\section*{Spin polarisation of an electron gas around a local moment}

A local moment in a metal or in a degenerate semiconductor polarises the spins of the mobile electrons around it. The polarisation changes sign with distance, and a second moment placed in it has an energy that depends on the angle between the two. This text derives the polarisation from first-order perturbation theory, follows it from short to long distance, and applies it to two nuclear spins in a metal line.

\section{Premises and conventions}

\begin{enumerate}
\item The electrons are independent and move in three dimensions in a single isotropic parabolic band, $E_k=\hbar^2k^2/2m$, over a uniform neutralising background. Exchange and correlation are left out.
\item The temperature is zero. In a periodic box of volume $\Omega$, each spin direction fills all states with $k<k_F$, and no others. The limit $\Omega\to\infty$ is taken at fixed density $n=k_F^3/3\pi^2$, which counts both spins.
\item The moment sits at the origin and is a fixed vector $\mathbf S$ without units. The $z$ axis is laid along it, so $\mathbf S=S_z\hat{\mathbf z}$ with $S_z>0$.
\item The electron spin operator is $\mathbf s=\boldsymbol\sigma/2$, also without units, where $\boldsymbol\sigma$ are the Pauli matrices. The coupling is
\begin{equation}
H=-J\,\mathbf S\cdot\mathbf s\,\delta(\mathbf r).
\label{eq:H}
\end{equation}
The constant $J$ has the dimension energy times volume. A positive $J$ lowers the energy of an electron whose spin is parallel to the moment.
\item Densities are calculated to first order in $J$.
\end{enumerate}

The spin density is half the difference of the two electron densities,
\begin{equation}
s_z(\mathbf r)=\tfrac12\left[n_\uparrow(\mathbf r)-n_\downarrow(\mathbf r)\right].
\label{eq:sdef}
\end{equation}

The response function $\chi_0(r)$ is defined through a simpler problem. If a potential $v\,\delta(\mathbf r)$ acts equally on both spins, the total density changes by $v\chi_0(r)$ to first order. The two spin directions are equivalent and independent, so each contributes half. With this convention a repulsive potential and a negative $\chi_0$ together mean a reduced density.

\section{From the moment to two spin-dependent potentials}

Since $\mathbf S$ lies along $z$, the coupling (\ref{eq:H}) is diagonal in the electron spin. The eigenvalues of $s_z$ are $\pm\frac12$, and the two spin directions see the potentials $v_\uparrow\delta(\mathbf r)$ and $v_\downarrow\delta(\mathbf r)$ with
\begin{equation}
v_\uparrow=-\tfrac12JS_z,\qquad v_\downarrow=+\tfrac12JS_z .
\end{equation}
Each species responds with half of $\chi_0$:
\begin{equation}
\delta n_\sigma(r)=\tfrac12\,v_\sigma\,\chi_0(r).
\label{eq:dns}
\end{equation}
Inserting this in (\ref{eq:sdef}) gives
\begin{equation}
s_z(r)=\tfrac14\,(v_\uparrow-v_\downarrow)\,\chi_0(r)=-\frac{JS_z}{4}\,\chi_0(r).
\label{eq:s}
\end{equation}
The sum $\delta n_\uparrow+\delta n_\downarrow$ vanishes, because $v_\uparrow+v_\downarrow=0$. To first order the moment therefore produces no charge density and no mean electrostatic potential. What remains is to find $\chi_0(r)$.

\section{The density change as a double integral}

Take one spin direction and the potential $v\,\delta(\mathbf r)$. The unperturbed states are $\psi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}/\sqrt\Omega$, and every matrix element of the potential between two of them equals $v/\Omega$. First-order perturbation theory for the filled Fermi sphere mixes empty states $\mathbf p$ into occupied states $\mathbf k$:
\begin{equation}
\delta\psi_{\mathbf k}=\sum_{p>k_F}\frac{v/\Omega}{E_k-E_p}\,\psi_{\mathbf p}.
\end{equation}
Mixing among occupied states leaves the determinant unchanged to first order and drops out. Because the shells are completely filled, no denominator vanishes. Summing $2\,\mathrm{Re}(\psi_{\mathbf k}^*\delta\psi_{\mathbf k})$ over the occupied states gives
\begin{equation}
\delta n(\mathbf r)=\frac{2v}{\Omega^2}\sum_{k<k_F}\;\sum_{p>k_F}\frac{\cos[(\mathbf p-\mathbf k)\cdot\mathbf r]}{E_k-E_p}.
\label{eq:sum}
\end{equation}

As $\Omega\to\infty$, each sum becomes $\Omega\int d^3k/(2\pi)^3$. The restriction $p>k_F$ can then be removed. The summand in (\ref{eq:sum}) changes sign when $\mathbf k$ and $\mathbf p$ are exchanged. Its integral over pairs that are both inside the Fermi sphere, with the strip $|k-p|<\eta$ cut out, is therefore zero for every $\eta$. Adding this zero and letting $\eta\to0$ extends the $\mathbf p$ integral to all wave vectors as a principal value, written $\mathrm P$:
\begin{equation}
\delta n(\mathbf r)=2v\int_{k<k_F}\!\frac{d^3k}{(2\pi)^3}\;\mathrm P\!\!\int\!\frac{d^3p}{(2\pi)^3}\,\frac{e^{i(\mathbf p-\mathbf k)\cdot\mathbf r}}{E_k-E_p}.
\label{eq:double}
\end{equation}
The cosine has been replaced by the exponential, since the sine part is odd under the joint reversal of $\mathbf k$ and $\mathbf p$.

\section{The integral over the admixed states}

With $E_k-E_p=(\hbar^2/2m)(k^2-p^2)$, the inner integral is $2m/\hbar^2$ times $e^{-i\mathbf k\cdot\mathbf r}G_k(r)$, where
\begin{equation}
G_k(r)=\mathrm P\!\!\int\!\frac{d^3p}{(2\pi)^3}\frac{e^{i\mathbf p\cdot\mathbf r}}{k^2-p^2}
=-\frac{1}{2\pi^2r}\,\mathrm P\!\!\int_0^\infty\!\frac{p\sin pr}{p^2-k^2}\,dp .
\end{equation}
The second form follows because the average of $e^{i\mathbf p\cdot\mathbf r}$ over directions is $\sin(pr)/pr$.

The radial integrand is even in $p$, so the integral is half of that over the whole line. Partial fractions give
\begin{equation}
\frac{p}{p^2-k^2}=\frac12\left[\frac1{p-k}+\frac1{p+k}\right].
\end{equation}
For the first fraction set $p=k+u$ and combine $u$ with $-u$, which is what the principal value prescribes:
\begin{equation}
\mathrm P\!\!\int_{-\infty}^{\infty}\!\frac{\sin pr}{p-k}\,dp
=\int_0^\infty\!\frac{\sin[(k+u)r]-\sin[(k-u)r]}{u}\,du
=2\cos kr\int_0^\infty\!\frac{\sin ur}{u}\,du=\pi\cos kr .
\end{equation}
The last step uses $\int_0^\infty \sin(ur)\,du/u=\pi/2$ for $r>0$. The second fraction is the first with $k\to-k$ and has the same value. The radial integral is thus $\frac12\cdot\frac12\cdot2\pi\cos kr=\frac{\pi}{2}\cos kr$, and
\begin{equation}
G_k(r)=-\frac{\cos kr}{4\pi r}.
\label{eq:G}
\end{equation}

\section{The integral over the Fermi sphere}

Inserting (\ref{eq:G}) in (\ref{eq:double}) and averaging $e^{-i\mathbf k\cdot\mathbf r}$ over directions gives
\begin{align}
\delta n(r)&=\frac{4mv}{\hbar^2}\,\frac{1}{2\pi^2}\int_0^{k_F}\!k^2\,\frac{\sin kr}{kr}\left(-\frac{\cos kr}{4\pi r}\right)dk\nonumber\\
&=-\frac{mv}{4\pi^3\hbar^2r^2}\int_0^{k_F}\!k\sin(2kr)\,dk .
\label{eq:kint}
\end{align}
Here $2\sin kr\cos kr=\sin 2kr$ was used. The doubled argument is the origin of the wave number $2k_F$ in the result. Define $x=2k_Fr$. Integration by parts yields
\begin{equation}
\int_0^{k_F}\!k\sin(2kr)\,dk=\frac{\sin x-x\cos x}{4r^2}.
\end{equation}
With $r^4=x^4/16k_F^4$, the density change of one spin direction becomes
\begin{equation}
\delta n(r)=v\,\frac{mk_F^4}{\pi^3\hbar^2}\,\frac{x\cos x-\sin x}{x^4}.
\end{equation}
Both spin directions together give twice this amount, so
\begin{equation}
\boxed{\;\chi_0(r)=\frac{2mk_F^4}{\pi^3\hbar^2}\,\frac{x\cos x-\sin x}{x^4},\qquad x=2k_Fr\;}
\label{eq:chi}
\end{equation}
and, from (\ref{eq:s}),
\begin{equation}
\boxed{\;s_z(r)=\frac{JS_z}{4}\,\frac{2mk_F^4}{\pi^3\hbar^2}\,\frac{\sin x-x\cos x}{x^4}\;}
\label{eq:final}
\end{equation}
The factor $(\sin x-x\cos x)/x^4$ is the range function of the polarisation.

\section{Volume integral and total spin}

The volume integral tests the prefactor. Since
\begin{equation}
\frac{d}{dx}\frac{\sin x}{x}=\frac{x\cos x-\sin x}{x^2},
\end{equation}
the integral of $\chi_0$ over a sphere of radius $r$ is
\begin{equation}
\int_0^{r}\!4\pi r'^2\chi_0(r')\,dr'=\frac{2mk_F^4}{\pi^3\hbar^2}\,\frac{4\pi}{(2k_F)^3}\left[\frac{\sin x}{x}-1\right]
=-N(E_F)\left[1-\frac{\sin x}{x}\right],
\label{eq:sphere}
\end{equation}
with
\begin{equation}
N(E_F)=\frac{mk_F}{\pi^2\hbar^2}.
\end{equation}
This $N(E_F)$ is the density of states at the Fermi energy for both spins, as differentiating $n=(2mE/\hbar^2)^{3/2}/3\pi^2$ with respect to $E$ confirms. For growing spheres the integral tends to $-N(E_F)$. A slowly varying potential $V$ shifts the local kinetic energy at the Fermi level by $-V$ and changes the density by $-N(E_F)V$, which is the same value.

The spin inside a sphere of radius $r$ follows from (\ref{eq:s}) and (\ref{eq:sphere}):
\begin{equation}
M(r)=\frac{JS_z}{4}\,N(E_F)\left[1-\frac{\sin x}{x}\right].
\label{eq:M}
\end{equation}
For $J>0$ the limit $JS_zN(E_F)/4$ is positive: the net polarisation is parallel to the moment. The order of limits matters here. In a finite box with fixed numbers of up and down electrons, the change integrates to zero over the whole box, because every $\mathbf p$ in (\ref{eq:sum}) differs from $\mathbf k$. Equation (\ref{eq:M}) refers to a sphere held fixed while the box grows.

\section{A check at finite wave vector}

The volume integral tests one number. The Fourier transform $\chi_0(q)=\int d^3r\,\chi_0(r)\,e^{-i\mathbf q\cdot\mathbf r}$ tests the whole function. It can be read from (\ref{eq:double}) without the integrals that led to (\ref{eq:chi}). With $\mathbf p=\mathbf k+\mathbf q$ and both spins counted,
\begin{equation}
\chi_0(q)=4\,\mathrm P\!\!\int_{k<k_F}\!\frac{d^3k}{(2\pi)^3}\,\frac{1}{E_k-E_{|\mathbf k+\mathbf q|}} .
\end{equation}
The integral over the angle between $\mathbf k$ and $\mathbf q$ gives a logarithm. With $k=tk_F$ and $q=2k_Fy$,
\begin{equation}
\chi_0(q)=-\frac{N(E_F)}{2y}\int_0^1\!t\,\ln\left|\frac{y+t}{y-t}\right|dt .
\label{eq:q1}
\end{equation}
The transform of (\ref{eq:chi}), on the other hand, is
\begin{equation}
\chi_0(q)=-\frac{N(E_F)}{y}\int_0^\infty\!\frac{\sin x-x\cos x}{x^3}\,\sin(yx)\,dx .
\label{eq:q2}
\end{equation}
Write $\sin x-x\cos x=x^2\int_0^1t\sin(tx)\,dt$ and use
\begin{equation}
\int_0^\infty\!\frac{\sin(tx)\sin(yx)}{x}\,dx=\frac12\ln\left|\frac{y+t}{y-t}\right| .
\end{equation}
Then (\ref{eq:q2}) turns into (\ref{eq:q1}). At $y=2$ both expressions give $-\chi_0(q)/N(E_F)=0.0880$.

\section{The polarisation from near to far}

\subsection*{Close to the moment}
For small $x$ the expansion $\sin x-x\cos x=x^3/3+\dots$ turns (\ref{eq:final}) into
\begin{equation}
s_z(r)\to\frac{JS_z}{4}\,\frac{2mk_F^4}{\pi^3\hbar^2}\,\frac{1}{6k_Fr}
=\frac{mJS_z\,n}{4\pi\hbar^2\,r}.
\label{eq:near}
\end{equation}
For $J>0$ the polarisation is parallel to the moment and grows as $1/r$. In this region the relative density change of one spin direction has the magnitude
\begin{equation}
\frac{|\delta n_\sigma|}{n/2}=\frac{r_J}{r},\qquad r_J=\frac{m|J|S_z}{2\pi\hbar^2}.
\end{equation}
A first-order calculation requires this ratio to be small, so (\ref{eq:near}) applies for $r_J\ll r\ll 1/2k_F$.

\subsection*{The first change of sign}
The sign is set by $f(x)=x\cos x-\sin x$, with $f(0)=0$ and $f'(x)=-x\sin x$. On $0<x<\pi$ the derivative is negative, so $f$ falls to $f(\pi)=-\pi$ without returning to zero. On $\pi<x<2\pi$ the derivative is positive, and $f$ rises to $2\pi$. It therefore crosses zero once in that interval. The crossing obeys
\begin{equation}
\tan x_1=x_1,\qquad x_1=4.493.
\end{equation}
Inside $r_1=x_1/2k_F$ the polarisation is parallel to the moment for $J>0$; just outside it is antiparallel. The enclosed spin (\ref{eq:M}) has a maximum at $r_1$. Since $\sin x_1/x_1=\cos x_1$, this maximum is $1-\cos x_1=1.22$ times the limit for large spheres. The regions beyond $r_1$ remove the excess.

\subsection*{Far from the moment}
For large $x$ the term with $x\cos x$ dominates:
\begin{equation}
s_z(r)\to-\frac{JS_z}{4}\,\frac{2mk_F^4}{\pi^3\hbar^2}\,\frac{\cos 2k_Fr}{(2k_Fr)^3}.
\end{equation}
The polarisation oscillates with period $\pi/k_F$ in $r$, under an envelope that falls as $1/r^3$.

The scaled distance $x=2k_Fr$ is the variable against which the range function $(\sin x-x\cos x)/x^4$, multiplied by $x^3$ to remove the envelope, is plotted together with its far form; no other parameter enters. Close to the moment the far form has the wrong sign, and it puts the change of sign at $x_1=4.493$ slightly too far out, at $x=3\pi/2$. With growing distance the two curves draw together.

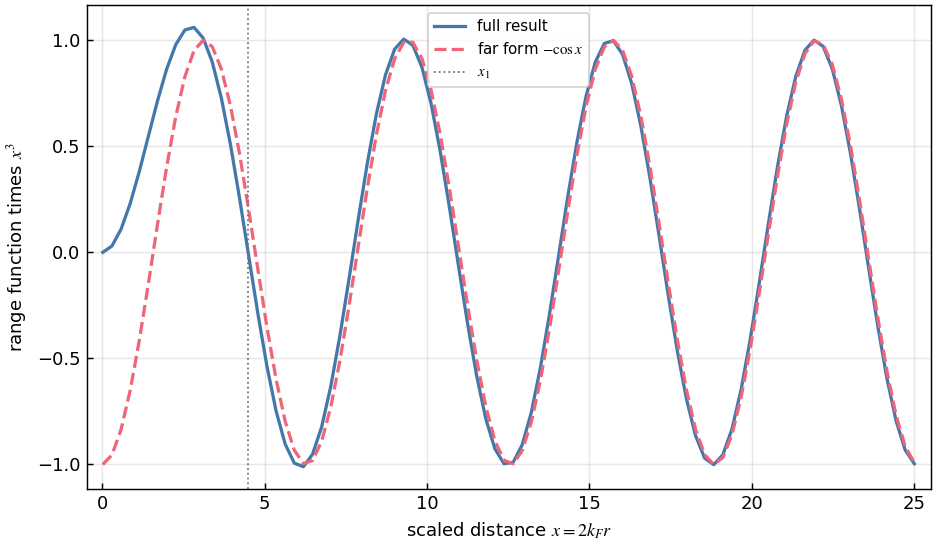

\section{A second moment in the polarised gas}

Place a second fixed moment $\mathbf S_2$ at distance $R$ from the first, now called $\mathbf S_1$, with the same constant $J$. The $z$ axis could be laid along any $\mathbf S_1$, so the spin density of the first moment is the vector $\mathbf s(R)=-\frac14J\chi_0(R)\,\mathbf S_1$.

Let the coupling of the second moment be switched on as $\lambda J$, with $\lambda$ rising from 0 to 1. By the Hellmann--Feynman theorem the energy grows at the rate $-J\mathbf S_2\cdot\langle\mathbf s(R)\rangle_\lambda$. To first order the spin density at $R$ is the sum of the response to $\mathbf S_1$ and the response to $\lambda\mathbf S_2$ itself. The second part yields a term in $S_2^2$, which does not depend on the angle between the moments and is set aside. The first part is independent of $\lambda$, and integrating over $\lambda$ gives
\begin{equation}
E_{12}=K(R)\,\mathbf S_1\cdot\mathbf S_2,\qquad K(R)=\frac{J^2}{4}\,\chi_0(R).
\label{eq:K}
\end{equation}
The sign of $J$ cancels. A negative $K$ favours parallel moments, a positive $K$ antiparallel ones. For nuclear spins coupled to the electrons by a contact term, (\ref{eq:K}) is the Ruderman--Kittel coupling.

\section{Illustration: two nuclear spins in a metal line}

Consider a model metal line whose cross-section is taken as large enough for the three-dimensional result. All its parameters are assumed: an electron density of 60 nm$^{-3}$, a band mass equal to the free-electron mass, two nuclear spins of length $1/2$ treated as fixed vectors, a separation $R=0.3$ nm, and a contact constant $J=0.2$ meV\,\AA$^3$. The results belong to this model.

\begin{enumerate}
\item The Fermi wave number is $k_F=(3\pi^2n)^{1/3}=12.1$ nm$^{-1}$.
\item The polarisation first changes sign at $r_1=x_1/2k_F=0.186$ nm.
\item At the second nucleus $x=2k_FR=7.27$. This lies between the first zero of $f$ and the next one at $7.725$, so the polarisation there is antiparallel to the first spin. Its magnitude is 8.69 parts per billion of the electron density.
\item The coupling constant from (\ref{eq:K}) is positive, with $K/h=50.4$ Hz.
\item Parallel spins have $\mathbf S_1\cdot\mathbf S_2=1/4$ and antiparallel spins $-1/4$. The parallel arrangement is therefore higher in energy by $K/2$, which corresponds to 25.2 Hz.
\end{enumerate}

The length $r_J$ is 0.696 parts per million of $R$, so the requirement $r_J\ll R$ is met. In this model the two nuclear spins favour antiparallel alignment, because the second one sits in the first shell of reversed polarisation.